COLLISION FREQUENCY AND MEAN FREE PATH OF HARD SPHERES IN PURE GASES AND MIXTURES

1. Premises and conventions

P1. Molecules of species i are hard spheres of mass mᵢ, diameter dᵢ and number density nᵢ. They exert forces at contact and nowhere else. An i–j pair touches when its centres are a distance dᵢⱼ = (dᵢ + dⱼ)/2 apart, so that dᵢᵢ = dᵢ.

P2. The gas is dilute: n d³ ≪ 1 for the total density n and every contact distance d. Collisions are taken as binary. Positions and velocities of two molecules about to collide are taken as uncorrelated (molecular chaos). The ideal gas law holds.

P3. The gas is classical, uniform, at rest as a whole, and in equilibrium at one temperature T. The velocities of species i follow the Maxwell distribution

  fᵢ(v) = (mᵢ/2πkT)^(3/2) exp(−mᵢv²/2kT),  ∫ fᵢ d³v = 1,

with k the Boltzmann constant.

P4. Each species has many molecules, so that (Nᵢ − 1)/Nᵢ is replaced by 1. Collisions with walls are not counted.

Quantities to be found:

• νᵢⱼ: collisions per unit time that one i molecule suffers with j molecules, averaged over the velocity of the i molecule.
• Zᵢⱼ: i–j collision events per unit volume and unit time, each event counted once.
• λᵢ: mean free path of species i, defined as the total path travelled by its molecules divided by the number of collisions they suffer, with partners of every species.

2. Collision rate at fixed velocities

Take one molecule of species 1 with velocity v₁, and the molecules of species 2 with velocities in d³v₂ around v₂. Their density is n₂ f₂(v₂) d³v₂.

Let g = v₁ − v₂ and g = |g|. In the rest frame of molecule 1, these partners move along parallel straight lines with speed g. Draw the contact sphere of radius d₁₂ around the centre of molecule 1. A collision occurs when the centre of a partner reaches this sphere.

Sort the lines by their distance b from the centre of the sphere (the impact parameter).

• b > d₁₂: the line misses the sphere, and there is no collision.
• b < d₁₂: the partner hits within the time dt if its centre starts no farther than g dt in front of the sphere, measured along the line.

The starting points that lead to a collision therefore fill the volume

  ∫₀^d₁₂ 2πb db · g dt = πd₁₂² g dt.

By molecular chaos, the expected number of partners in it is this volume times their density. Dividing by dt and adding over all v₂ gives the rate for a molecule of velocity v₁:

  ν₁₂(v₁) = πd₁₂² n₂ ∫ |v₁ − v₂| f₂(v₂) d³v₂.

Averaging over v₁ with the weight f₁ gives

  ν₁₂ = n₂ πd₁₂² ḡ₁₂,  (1)

  ḡ₁₂ = ∫∫ |v₁ − v₂| f₁(v₁) f₂(v₂) d³v₁ d³v₂.  (2)

What remains is the mean relative speed ḡ₁₂.

3. Separating the relative motion

Define the total mass M = m₁ + m₂, the reduced mass μ₁₂ = m₁m₂/M, and the centre-of-mass velocity V = (m₁v₁ + m₂v₂)/M. Solving for the two velocities gives

  v₁ = V + (m₂/M) g,  v₂ = V − (m₁/M) g.

Volume element. For each Cartesian component, the determinant of the map (V, g) → (v₁, v₂) is

  1·(−m₁/M) − (m₂/M)·1 = −1.

Its absolute value is 1, hence d³v₁ d³v₂ = d³V d³g.

Exponent. Inserting the two velocities,

  m₁v₁² + m₂v₂² = (m₁ + m₂)V² + 2(m₁m₂/M − m₂m₁/M) V·g + (m₁m₂² + m₂m₁²)g²/M².

The cross term cancels. In the last term m₁m₂² + m₂m₁² = m₁m₂M, so

  m₁v₁² + m₂v₂² = MV² + μ₁₂g².

Prefactor. Since m₁m₂ = Mμ₁₂,

  (m₁/2πkT)^(3/2) (m₂/2πkT)^(3/2) = (M/2πkT)^(3/2) (μ₁₂/2πkT)^(3/2).

The product f₁f₂ thus splits into a Maxwell distribution of V with mass M and one of g with mass μ₁₂. The integrand |v₁ − v₂| = g does not depend on V, and the V distribution integrates to 1. What is left of (2) is

  ḡ₁₂ = ∫ g (μ₁₂/2πkT)^(3/2) exp(−μ₁₂g²/2kT) d³g.

4. The mean relative speed

Put a = μ₁₂/2kT. The integrand depends on the magnitude g alone, so d³g becomes 4πg² dg:

  ḡ₁₂ = 4π (a/π)^(3/2) ∫₀^∞ g³ exp(−ag²) dg.

With s = ag² and ds = 2ag dg, the integral is

  (1/2a²) ∫₀^∞ s exp(−s) ds = 1/(2a²).

Therefore ḡ₁₂ = 4π (a/π)^(3/2)/(2a²) = 2/√(πa), that is

  ḡ₁₂ = √(8kT/πμ₁₂).  (3)

The mean speed of species 1 is the same integral with m₁ in place of μ₁₂:

  v̄₁ = √(8kT/πm₁).  (4)

5. Collisions per unit volume

Unlike molecules. A unit volume holds n₁ molecules of species 1, each suffering ν₁₂ collisions per unit time with species 2. Every event involves one molecule of species 1 and is counted once. From (1) and (3),

  Z₁₂ = n₁ν₁₂ = n₁n₂ πd₁₂² √(8kT/πμ₁₂).  (5)

The expression is symmetric in 1 and 2, hence n₁ν₁₂ = n₂ν₂₁.

Like molecules. By P4 the density of partners is n₁, so ν₁₁ = n₁πd₁²ḡ₁₁. The product n₁ν₁₁ counts each event twice, once for each participant. Hence

  Z₁₁ = ½ n₁² πd₁² √(8kT/πμ₁₁),  μ₁₁ = m₁/2.  (6)

Check of the factor ½. Label the molecules of a pure gas of density n as two groups a and b, with nₐ + n_b = n. Labels cannot change the number of events. Diameter and mean relative speed are common to all pairs, and the densities combine as

  ½nₐ² + ½n_b² + nₐn_b = ½(nₐ + n_b)² = ½n²,

in agreement with (6) for the unlabelled gas.

6. Mean free path in a mixture

Binary collisions with different species are separate events, so their rates add:

  ν₁ = Σⱼ ν₁ⱼ = Σⱼ nⱼ πd₁ⱼ² ḡ₁ⱼ,

where the sum includes j = 1. The factor ½ of (6) does not enter, because ν₁ counts what happens to one molecule and not events per volume.

In a time t, the species-1 molecules of a unit volume travel a total path n₁v̄₁t and suffer n₁ν₁t collisions. By the definition of section 1,

  λ₁ = v̄₁/ν₁.

From (3) and (4), applied to the pair 1–j,

  ḡ₁ⱼ/v̄₁ = √(m₁/μ₁ⱼ) = √((m₁ + mⱼ)/mⱼ) = √(1 + m₁/mⱼ).

Dividing numerator and denominator of λ₁ by v̄₁ gives

  λ₁ = 1 / Σⱼ nⱼ πd₁ⱼ² √(1 + m₁/mⱼ).  (7)

At fixed densities and diameters, the temperature has dropped out: all mean speeds scale as √T.

7. Pressure form and pure gas

Let xⱼ be the mole fractions and p the total pressure. The ideal gas law gives nⱼ = xⱼp/kT, so (7) becomes

  λ₁ = kT / [p Σⱼ xⱼ πd₁ⱼ² √(1 + m₁/mⱼ)].  (8)

At fixed composition and diameters, λ₁ is proportional to T/p.

In a pure gas the sum has one term, with x₁ = 1, d₁₁ = d and √(1 + m₁/m₁) = √2:

  λ = kT/(√2 πd²p).  (9)

The √2 is the ratio of mean relative speed to mean speed for equal masses.

8. Illustration: methane in hydrogen

Conditions: CH₄ at a mole fraction of 1 percent in H₂, total pressure 3 kPa. The model has an assumed uniform temperature of 1200 K and assumed hard-sphere diameters of 0.38 nm for CH₄ and 0.27 nm for H₂. The masses are 16.04 amu and 2.016 amu. Index 1 is CH₄, index 2 is H₂.

Densities:

  n = p/kT = 1.81 × 10²³ m⁻³
  n₁ = 1.81 × 10²¹ m⁻³
  n₂ = 1.79 × 10²³ m⁻³

For the largest contact distance, nd₁³ = 9.9 × 10⁻⁶, far below 1 as P2 requires.

Pair 1–2:

  d₁₂ = 0.325 nm
  μ₁₂ = 1.79 amu
  ḡ₁₂ = 3770 m/s
  √(1 + m₁/m₂) = 2.99

Mean free path of CH₄ from (7). The two terms of the sum are

  with H₂: n₂πd₁₂²√(1 + m₁/m₂) = 1.78 × 10⁵ m⁻¹
  with CH₄: n₁πd₁²√2 = 1160 m⁻¹

  λ₁ = 5.58 µm.

Hydrogen supplies 99.4 percent of the sum. With v̄₁ = 1260 m/s, a CH₄ molecule suffers ν₁ = v̄₁/λ₁ = 2.26 × 10⁸ collisions per second.

Mean free path of H₂, from (7) with the indexes exchanged:

  λ₂ = 1/[n₂πd₂²√2 + n₁πd₁₂²√(1 + m₂/m₁)] = 17.0 µm.

This is 3.05 times the path of CH₄. In the hydrogen terms, which dominate both sums, CH₄ has the larger contact distance (d₁₂ > d₂) and the larger mass factor (√(1 + m₁/m₂) > √2).

Pure H₂ at the same p and T would have, by (9), a path of 17.1 µm. In this model the added CH₄ shortens the hydrogen path by 0.087 percent.

How do the two mean free paths change as CH₄ replaces H₂ over the whole range of composition? The plot shows λ₁ and λ₂ from (8) against the mole fraction of CH₄, with the total pressure held at 3 kPa, the temperature at 1200 K and the diameters unchanged. The path of CH₄ grows while that of H₂ shrinks, yet λ₂ remains the longer at every composition.

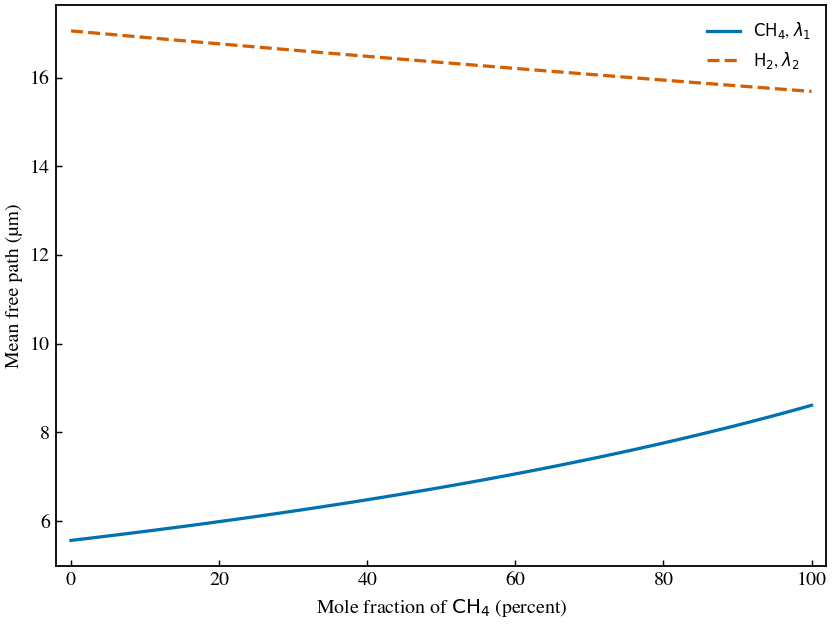

Collision events per volume and time, from (5) and (6):

  CH₄–H₂: Z₁₂ = 4.06 × 10²⁹ m⁻³ s⁻¹
  CH₄–CH₄: Z₁₁ = 1.32 × 10²⁷ m⁻³ s⁻¹
  H₂–H₂: Z₂₂ = 1.85 × 10³¹ m⁻³ s⁻¹

The counts and the path agree: the collisions suffered by all CH₄ molecules per volume and time are Z₁₂ + 2Z₁₁ = n₁v̄₁/λ₁ = 4.08 × 10²⁹ m⁻³ s⁻¹.